## Space-charge limit of the photocurrent density

The carriers that transport a photocurrent through a depleted layer are themselves a charge in that layer. At fixed voltage they raise the field in one part of the layer and lower it in another. The current density at which the lowered field reaches a prescribed minimum is the space-charge limit.

**Model and conventions.** An undoped layer of thickness $d$, area $A$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ lies between a p-type and an n-type contact region of the same semiconductor. The elementary charge is $q>0$, and $J$ is the magnitude of the photocurrent density. The premises are:

1. The state is steady and one-dimensional, and the layer contains no fixed charge.
2. Each contact region is an equipotential whose majority carriers are in equilibrium with its terminal. The whole potential step lies across the layer.
3. Carriers cross the layer by drift. Diffusion, recombination and dark current are left out, so the illumination sets $J$.
4. A carrier moves at the saturated velocity $v$ wherever the driving field is at least $E_{\min}$.
5. One carrier type crosses the layer, unless a problem states otherwise. The pairs are generated at one edge, where the adjacent contact takes up one partner and the other enters the layer.

The coordinate $x$ runs along the motion of the crossing carrier, from the entry plane $x=0$ to the exit plane $x=d$. With $\sigma=+1$ for holes and $\sigma=-1$ for electrons, the driving field is $E=\sigma E_x$, where $E_x$ is the $x$ component of the electric field. A positive $E$ pushes either carrier toward the exit.

### Problem 1. The voltage across the layer

The Fermi level lies $\delta_n$ below the conduction band edge in the n region and $\delta_p$ above the valence band edge in the p region. The band gap is $E_g$, and the reverse voltage at the terminals is $V_R$. Find the potential difference $V=\phi_n-\phi_p$ across the layer, and relate it to $E(x)$ for either carrier type.

**Solution.** A reverse voltage lowers the Fermi level of the n region relative to that of the p region, so that $E_{Fp}-E_{Fn}=qV_R$. The conduction band edges on the two sides are

$$E_{c,p}=E_{Fp}-\delta_p+E_g,\qquad E_{c,n}=E_{Fn}+\delta_n .$$

Within one semiconductor the band edge is a constant minus $q\phi$. Hence $qV=E_{c,p}-E_{c,n}$, or

$$V=V_{\mathrm{bi}}+V_R,\qquad qV_{\mathrm{bi}}=E_g-\delta_n-\delta_p . \tag{1}$$

Holes travel from the n side to the p side, and for them $\int_0^d E\,dx=\phi(0)-\phi(d)=\phi_n-\phi_p$. Electrons travel from the p side to the n side, and for them $\int_0^d E\,dx=\phi(d)-\phi(0)=\phi_n-\phi_p$. Both cases give

$$\int_0^d E(x)\,dx=V . \tag{2}$$

The mean driving field is therefore $V/d$, whatever charge the layer holds. The voltage $V$ includes the built-in voltage, so at $V_R=0$ the mean field is $V_{\mathrm{bi}}/d$.

### Problem 2. The field under illumination

Suppose that the carriers move at $v$ throughout the layer. Find their density and the field profile, and locate the lowest field.

**Solution.** No carriers are created or lost inside the layer, so $J$ is independent of $x$. The carrier density is then uniform:

$$n=\frac{J}{qv}.$$

Gauss's law reads $\varepsilon\,dE_x/dx=\sigma qn$. Multiplication by $\sigma$ removes the sign of the carrier:

$$\frac{dE}{dx}=\frac{J}{\varepsilon v}. \tag{3}$$

Integration gives $E(x)=E(0)+Jx/(\varepsilon v)$. The constant $E(0)$ follows from Eq. (2),

$$V=E(0)\,d+\frac{Jd^2}{2\varepsilon v},$$

and the profile is

$$E(x)=\frac{V}{d}+\frac{J}{\varepsilon v}\left(x-\frac d2\right). \tag{4}$$

As $J$ grows, the profile pivots about the midplane, where the field stays at $V/d$. The lowest field is at the entry plane and the highest at the exit plane:

$$E(0)=\frac Vd-\frac{Jd}{2\varepsilon v},\qquad E(d)=\frac Vd+\frac{Jd}{2\varepsilon v}. \tag{5}$$

The field is thus weakened at the p side when electrons cross, and at the n side when holes cross.

### Problem 3. The limit and the collapse of the field

(a) Find the largest current density at which the field is at least $E_{\min}$ throughout the layer.

(b) Find the current density at which the entry field vanishes if the velocity is held at $v$ down to zero field.

(c) Determine how the limit of part (a) depends on the thickness at fixed $V$.

**Solution.** (a) If $E\ge E_{\min}$ everywhere, premise 4 makes the velocity equal to $v$ everywhere, and Eq. (5) applies. The condition $E(0)\ge E_{\min}$ then requires

$$\boxed{\,J\le J_{\max}=\frac{2\varepsilon v}{d}\left(\frac Vd-E_{\min}\right)} \tag{6}$$

Conversely, for any $J\le J_{\max}$ the profile (4) stays at or above $E_{\min}$, so it is consistent with the velocity used to derive it. Under premises 1 to 5, a state with $E\ge E_{\min}$ throughout the layer therefore exists if and only if Eq. (6) holds. A positive limit needs $V>E_{\min}d$. At $J=J_{\max}$ the field rises linearly from $E_{\min}$ to $2(V/d)-E_{\min}$.

(b) Setting $E(0)=0$ in Eq. (5) gives the collapse current density

$$\boxed{\,J_c=\frac{2\varepsilon vV}{d^2}} \tag{7}$$

The profile is now a triangle that rises from zero to $2(V/d)$. The collapse is complete at the entry plane, while the mean field remains $V/d$. For $J>J_c$, Eq. (5) would give a negative entry field, which opposes the assumed motion.

The two current densities are related by

$$J_{\max}=(1-s)\,J_c,\qquad s=\frac{E_{\min}d}{V}. \tag{8}$$

Here $s$ is the fraction of the voltage needed to hold the field at $E_{\min}$ in an empty layer. The remaining fraction $1-s$ supports the space charge. Equation (7) is the limit of Eq. (6) as $E_{\min}\to0$.

(c) Differentiation of Eq. (6) gives

$$\frac{\partial J_{\max}}{\partial d}=-\frac{2\varepsilon vV}{d^3}\,(2-s),$$

which is negative for $0<s<1$. The limit falls as the layer is made thicker and reaches zero at $d=V/E_{\min}$. Halving the thickness multiplies $J_c$ by 4 and halves $s$, so it multiplies $J_{\max}$ by $4(1-s/2)/(1-s)$, a factor greater than 4.

### Problem 4. Charge in transit and the load

Let $C=\varepsilon A/d$ be the capacitance of the layer and $\tau=d/v$ the transit time.

(a) Express the limit through the charge in transit, and explain the factor of two in Eqs. (6) and (7).

(b) Find the limit when the diode is connected through a load resistance $R_L$ to a source of reverse voltage $V_S$.

**Solution.** (a) The magnitude of the charge in transit is $Q=qnAd=JA\tau$. Consider a thin sheet $dQ$ of it at position $x$. By Gauss's law the field between the sheet and the exit exceeds the field between the entry and the sheet by $dQ/(\varepsilon A)$. This step acts over the length $d-x$. To keep the integral (2) fixed, the entry field must fall by

$$\frac{dQ}{\varepsilon A}\left(1-\frac xd\right).$$

The weight $1-x/d$ has the mean value $1/2$ for a uniform charge. Summing over all sheets gives $\varepsilon AE(0)=CV-Q/2$, which is Eq. (5) again. The factor of two is the reciprocal of this mean weight. Collapse corresponds to $Q=2CV$, and the limiting current is

$$I_{\max}=AJ_{\max}=\frac{2(V-E_{\min}d)\,C}{\tau}. \tag{9}$$

(b) The photocurrent drops the voltage $JAR_L$ across the load, so $V_R=V_S-JAR_L$. Inserting this in Eqs. (1) and (5), and using $\varepsilon vA/d^2=C/\tau$, gives

$$E(0)=\frac{V_{\mathrm{bi}}+V_S}{d}-\frac{Jd}{2\varepsilon v}\left(1+\frac{2R_LC}{\tau}\right).$$

The condition $E(0)\ge E_{\min}$ now limits the current to

$$I_{\max}^{L}=\frac{2(V_{\mathrm{bi}}+V_S-E_{\min}d)\,C}{\tau+2R_LC}. \tag{10}$$

The load lowers the field uniformly, whereas the space charge tilts it. Their contributions to the drop of the entry field are in the ratio $2R_LC/\tau$.

### Problem 5. Between the limit and the collapse

For $J>J_{\max}$ part of the layer has a field below $E_{\min}$, where premise 4 does not specify the velocity. Complete the model with the drift velocity

$$w(E)=\begin{cases}vE/E_{\min}, & 0\le E<E_{\min},\\ v, & E\ge E_{\min}.\end{cases}$$

For $0<s<1$ and fixed $V$, find the current density $J_0$ at which the entry field vanishes. Compare it with $J_{\max}$ and $J_c$, and find the transit time at $J_0$.

**Solution.** The carrier density is now $J/(qw)$, and Eq. (3) becomes $w(E)\,dE/dx=J/\varepsilon$. Integration gives

$$\int_{E(0)}^{E(x)}w(E')\,dE'=\frac{Jx}{\varepsilon}.$$

At each $x>0$ the field increases with both $E(0)$ and $J$. With the integral (2) fixed, a larger $J$ requires a smaller $E(0)$. The largest drift current therefore belongs to $E(0)=0$.

Put $E(0)=0$ and $g=J_0/(\varepsilon v)$. In the slow region next to the entry,

$$E(x)=\sqrt{2gE_{\min}x},\qquad 0\le x\le x_s=\frac{1}{2}\,\frac{E_{\min}}{g}.$$

Suppose that $x_s<d$, to be confirmed below. Beyond $x_s$ the velocity is saturated and $E=E_{\min}+g(x-x_s)$. The voltages across the two regions add up to

$$V=\frac23E_{\min}x_s+E_{\min}(d-x_s)+\frac g2(d-x_s)^2=\frac{gd^2}{2}+\frac{E_{\min}d}{2}-\frac{E_{\min}x_s}{12}.$$

Divide by $V$ and define $j_0=J_0/J_c=(gd^2/2)/V$. The result is $f(j_0)=1$, where

$$f(j)=j+\frac s2-\frac{(s/4)^2}{3j}.$$

This is a quadratic equation for $j_0$, and its positive root is

$$\frac{J_0}{J_c}=\frac12\left[1-\frac s2+\sqrt{\left(1-\frac s2\right)^2+\frac{s^2}{12}}\,\right]. \tag{11}$$

The function $f$ increases for $j>0$. Since $f(s/4)=2s/3<1$, the root exceeds $s/4$, and $x_s/d=s/(4j_0)<1$ as supposed. Furthermore $f(1-s)<1-s/2<1$ and $f(1)=1+s/2-(s/4)^2/3>1$. The root thus lies between $1-s$ and 1:

$$J_{\max}<J_0<J_c .$$

In this model saturated transport ends at $J_{\max}$, the entry field vanishes at $J_0$, and $J_c$ is an upper bound on both. For small $s$, Eq. (11) gives $J_0/J_c=1-s/2+O(s^2)$, so the three values merge as $s\to0$.

In the slow region the velocity is $w=v\sqrt{x/x_s}$, and crossing it takes the time $\int_0^{x_s}dx/w=2x_s/v$. The rest of the layer takes $(d-x_s)/v$. The transit time at $J_0$ is therefore

$$\tau_0=\frac{d+x_s}{v}. \tag{12}$$

### Problem 6. Generation throughout the layer

Replace premise 5 by a uniform pair generation rate $G$ per unit volume inside the layer. Let electrons and holes have the same $v$ and the same $E_{\min}$. Find the limit at fixed $V$ and compare it with Eq. (6).

**Solution.** Let $x$ run from the n side to the p side, so that $E=E_x$. The holes passing a plane $x$ were generated between 0 and $x$, and their flux is $Gx$. The electrons passing it were generated between $x$ and $d$, and their flux is $G(d-x)$ in the opposite direction. The total current density is $J=qGd$, and the net charge density is

$$\rho(x)=\frac{qG}{v}\,\bigl[x-(d-x)\bigr]=\frac Jv\left(\frac{2x}{d}-1\right).$$

Integrating $\varepsilon\,dE/dx=\rho$ and fixing the constant by Eq. (2) gives

$$E(x)=\frac Vd+\frac{J}{\varepsilon v}\left(\frac{x^2}{d}-x+\frac d6\right).$$

This parabola has its minimum at the midplane, where $E=V/d-Jd/(12\varepsilon v)$. Requiring this value to be at least $E_{\min}$ yields

$$J\le J_{\max}^{\mathrm{unif}}=\frac{12\varepsilon v}{d}\left(\frac Vd-E_{\min}\right)=6J_{\max}. \tag{13}$$

The sum of the electron and hole densities is still $J/(qv)$, but their charges partly cancel. The factor of two in Eq. (6) therefore belongs to the premise that one carrier type crosses the whole layer.

### Problem 7. A germanium diode at zero external bias

A germanium waveguide photodiode has a depleted layer of thickness 800 nm and no external bias. Use the compiled values $\varepsilon_r=$ 16.2 (Ioffe Institute) and $E_g=$ 0.66 eV (Wing 2021), both at room temperature, and the direct gap of 0.8 eV (Waroquiers 2013).

The following are assumed parameters of the model: $\delta_n=\delta_p=$ 0.08 eV, $v=$ 6.0 × 10⁶ cm/s and $E_{\min}=$ 3 kV/cm for both carriers, and $A=$ 100 µm². Results that rest on them describe this model diode. In parts (a) to (d) the pairs are generated at the p-side edge, so that electrons cross the layer.

(a) With the terminals short-circuited, find $J_{\max}$, $J_c$ and the state of the layer at the limit.

(b) Find the absorbed optical power at the limit for a vacuum wavelength of 1310 nm, taking one collected electron per absorbed photon.

(c) Find where the entry field vanishes with the velocity law of Problem 5.

(d) Find the limiting current with a load of 50 Ω, and the source voltage needed to carry 2 mA through this load with $E\ge E_{\min}$ throughout the layer.

(e) Find the short-circuit limit for uniform generation.

**Solution.** (a) With $V_R=0$, Eq. (1) gives $V=V_{\mathrm{bi}}=$ 0.500 V. The mean field is 6.25 kV/cm, which exceeds $E_{\min}$, and $s=$ 0.480. The built-in voltage could hold an empty layer at $E_{\min}$ up to a thickness of 1.67 µm. Equations (6) and (7) give

$J_{\max}=$ 699 A/cm² and $J_c=$ 1340 A/cm².

The limit is 52 % of the collapse value, and the limiting current is $I_{\max}=$ 0.699 mA. At this current the electron density is 7.27 × 10¹⁴ cm⁻³. The field rises from 3 kV/cm at the p side to 9.50 kV/cm at the n side.

The capacitance is $C=$ 17.9 fF and the transit time is $\tau=$ 13.3 ps, with which Eq. (9) gives the same current. A layer of half the thickness would have a limit 5.85 times as high.

(b) The photon energy $hc/\lambda$ is 0.946 eV, above the direct gap. With one electron per absorbed photon, the absorbed power at the limit is

$$P_{\max}=\frac{hc}{q\lambda}\,I_{\max},$$

which amounts to 0.662 mW.

(c) Equation (11) gives $J_0/J_c=$ 0.766, so the entry field vanishes at $J_0=$ 1030 A/cm², between the two values of part (a). The slow region then extends 125 nm into the layer. By Eq. (12) the transit time has grown from 13.3 ps to 15.4 ps.

(d) The load parameter is $2R_LC/\tau=$ 0.134. It is less than 1, so the space charge lowers the entry field more than the load does. With $V_S=0$, Eq. (10) gives $I_{\max}^{L}=$ 0.616 mA. The required current $I=$ 2 mA exceeds this limit. Solving Eq. (10) for the source voltage gives

$$V_S\ge E_{\min}d+I\left(\frac{1}{2}\,\frac{\tau}{C}+R_L\right)-V_{\mathrm{bi}},$$

so a reverse voltage of at least 0.584 V is needed.

(e) Equation (13) gives $J_{\max}^{\mathrm{unif}}=$ 4200 A/cm². Driven by its built-in voltage alone, the short-circuited model diode thus keeps saturated transport up to 4.20 mA when the pairs are generated uniformly, and up to 0.699 mA when one carrier type crosses the whole layer.

The thickness $d$ is varied in the figure, which shows $J_{\max}$, $J_0$, $J_c$ and $J_{\max}^{\mathrm{unif}}$ for the short-circuited diode at fixed $V=$ 0.500 V, $v=$ 6.0 × 10⁶ cm/s and $E_{\min}=$ 3 kV/cm. In thin layers $s$ is small and the three values for one carrier type lie close together, whereas in thick layers $J_{\max}$ drops far below $J_0$ and $J_c$, heading for zero at $d=$ 1670 nm. The limit for uniform generation is six times $J_{\max}$ at every thickness.

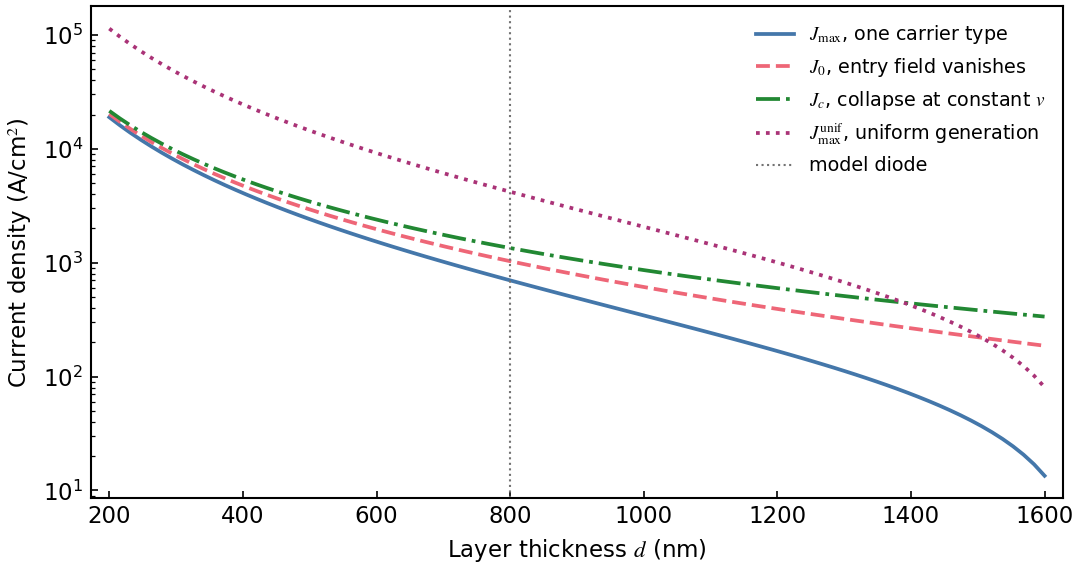

